Appendix. Limits and scaling of the adhesion equilibrium of a tensioned, doubly clamped ribbon

Premises and conventions

A ribbon of length L hangs at height g above a flat floor and touches it symmetrically about midspan. Each free side has length s, so the contact has length L − 2s. Slopes are small, the tension per width T > 0 is held fixed, B is the bending stiffness per width, and G is the work per area that separates the contact. Surface forces act in the contact alone. The deflection w towards the floor satisfies w = w′ = 0 at the clamp and w = g, w′ = 0 at the contact edge.

Dimensional analysis

With force and length as base dimensions, the five quantities s, g, T, B and G form three groups: s√(T/B), g√(T/B) and G/T. The equations are linear in w, so the elastic energy is proportional to g². The last two groups therefore enter through one combination, and the equilibrium relates two numbers:

x = (s/2)√(T/B),  p = Tg/√(8BG).

Equilibrium

The energy of one side per width is U = ∫ (Bw″² + Tw′²)/2 du, which gives Bw⁗ = Tw″. With u measured from the middle of the side and k = √(T/B),

w = g/2 + A[u − sinh(ku)/(k cosh x)],  A = g/[s(1 − tanh(x)/x)].

The transverse force is Tw′ − Bw‴ = TA, so U = TAg/2. Adhesion adds Gs to the energy of a side, apart from a constant. Stationarity, G = −dU/ds, gives

G = Tg² tanh²(x) / [2s²(1 − tanh(x)/x)²].

Substituting s = 2x√(B/T) and taking the positive root turns this into

x coth x − 1 = p.

The Mittag-Leffler expansion x coth x − 1 = 2x² Σ 1/(x² + n²π²), n = 1, 2, …, shows that the left side rises from 0 without bound. Each p > 0 thus has one x. Since −dU/ds falls as s grows, this equilibrium is an energy minimum at fixed T. A contact of finite length requires L > 2s.

Small p: bending regime

Expansion gives p = x²/3 − x⁴/45 + …, hence x = √(3p)(1 + p/10 + …) and

s = s_b(1 + p/10 + …),  s_b = (18Bg²/G)^(1/4).

At given s the same expansion reads G = (18Bg²/s⁴)[1 + Ts²/(30B) + …].

Large p: membrane regime

Here coth x = 1 + 2e^(−2x) + …, so x = 1 + p − 2(1 + p)e^(−2(1+p)) + …. Without the exponential term,

s = s_m + 2√(B/T),  s_m = g√(T/(2G)).

The leading correction adds one bending length √(B/T) at each end of a side. At given s, G = (Tg²/(2s²))[1 + (4/s)√(B/T) + …].

The inequalities p < x²/3 and p < x < 1 + p bound the solution for every p > 0: s exceeds both s_b and s_m and stays below s_m + 2√(B/T).

These bounds, √(3p) and p from below and 1 + p from above, are plotted against p together with the full solution x of x coth x − 1 = p. The solution leaves √(3p) as p grows and merges with 1 + p, while the leading membrane law x = p is approached more slowly.

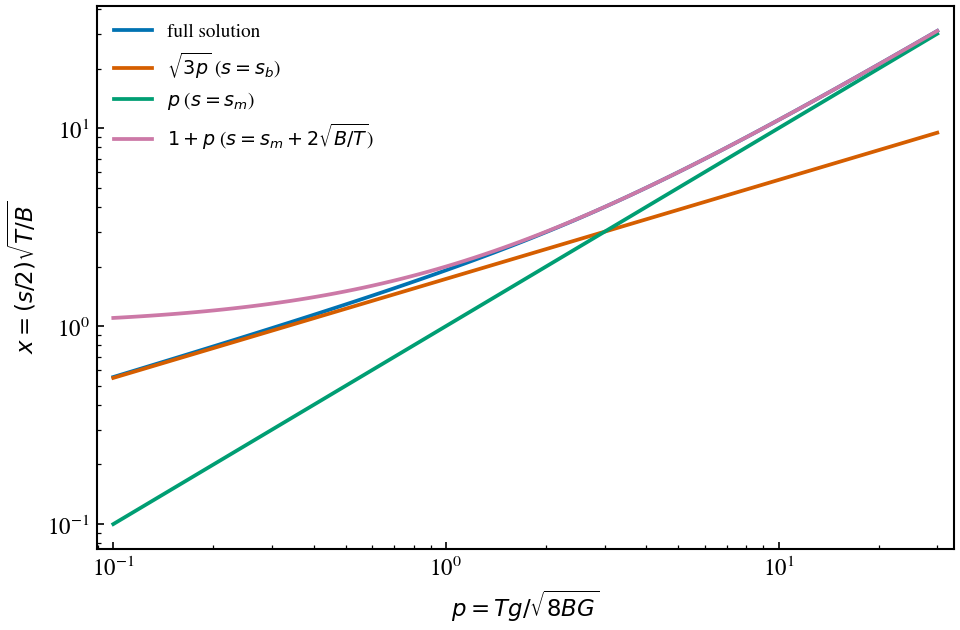

Regimes of each parameter, the others fixed

T: small, s → s_b, relative correction ∝ T; large, s ∝ T^(1/2), added length ∝ T^(−1/2).
g: small, s ∝ g^(1/2), relative correction ∝ g; large, s ∝ g, added length independent of g.
B: small, s → s_m, added length ∝ B^(1/2); large, s ∝ B^(1/4), relative correction ∝ B^(−1/2).
G: small, s ∝ G^(−1/2), added length independent of G; large, s ∝ G^(−1/4), relative correction ∝ G^(−1/2).

Crossovers

The leading laws meet, s_b = s_m, at p = 3. There the full solution lies 33.2 percent above their common value. Solving p = 3 for one parameter at a time gives

T_c = 6√(2BG)/g,  g_c = 6√(2BG)/T,  B_c = T²g²/(72G),  G_c = T²g²/(72B).

For a film of thickness t, plate modulus M and fixed stress σ, B = Mt³/12 and T = σt. Then p ∝ t^(−1/2), and the crossover thickness is t_c = σ²g²/(6MG), with bending on the thick side.

Aluminium switch membrane after resist removal

The model is a single-crystal (001) aluminium ribbon along [100], with no strain change across its width and no stress normal to its face. Then M = C₁₁ − C₁₂²/C₁₁. The compiled room-temperature values C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (Blaschke) give M = 72.6 GPa. The thickness is 1000 nm and the gap 1000 nm. The tensile stress, 0.1 GPa, and the adhesion energy, 0.005 J/m², are assumed, so the lengths below are the model's.

These inputs give T = 100 N/m, √(B/T) = 7.78 µm and p = 6.43, on the membrane side of the crossover. The free side is s = 116 µm, and a finite contact needs L > 231 µm.

Varying the gap alone gives:

g (nm) | p | s_b (µm) | s_m (µm) | s (µm)
50 | 0.321 | 15.3 | 5 | 15.8
500 | 3.21 | 48.3 | 50 | 65.5
1000 | 6.43 | 68.3 | 100 | 116
3000 | 19.3 | 118 | 300 | 316

The single-parameter crossovers are g_c = 467 nm, t_c = 4.59 µm, T_c = 46.7 N/m and G_c = 0.0230 J/m².

Check of fixed tension

If the ends of a side keep their in-plane distance, deflection adds the mean strain ε = (1/s)∫ w′²/2 du. Relative to T, the added tension is

Mtε/T = β[1 − 3 tanh(x)/(2x) + 1/(2 cosh²x)]/tanh²x,  β = MtG/T².

Because x < sinh x cosh x, this ratio is below β. For the membrane it is 0.0290, and β = 0.0363 bounds it for every gap in the table. In general β = 3g²/(2t²p²), which becomes g²/(6t²) at p = 3. At T_c or G_c, with the other inputs unchanged, the bound is therefore 0.167.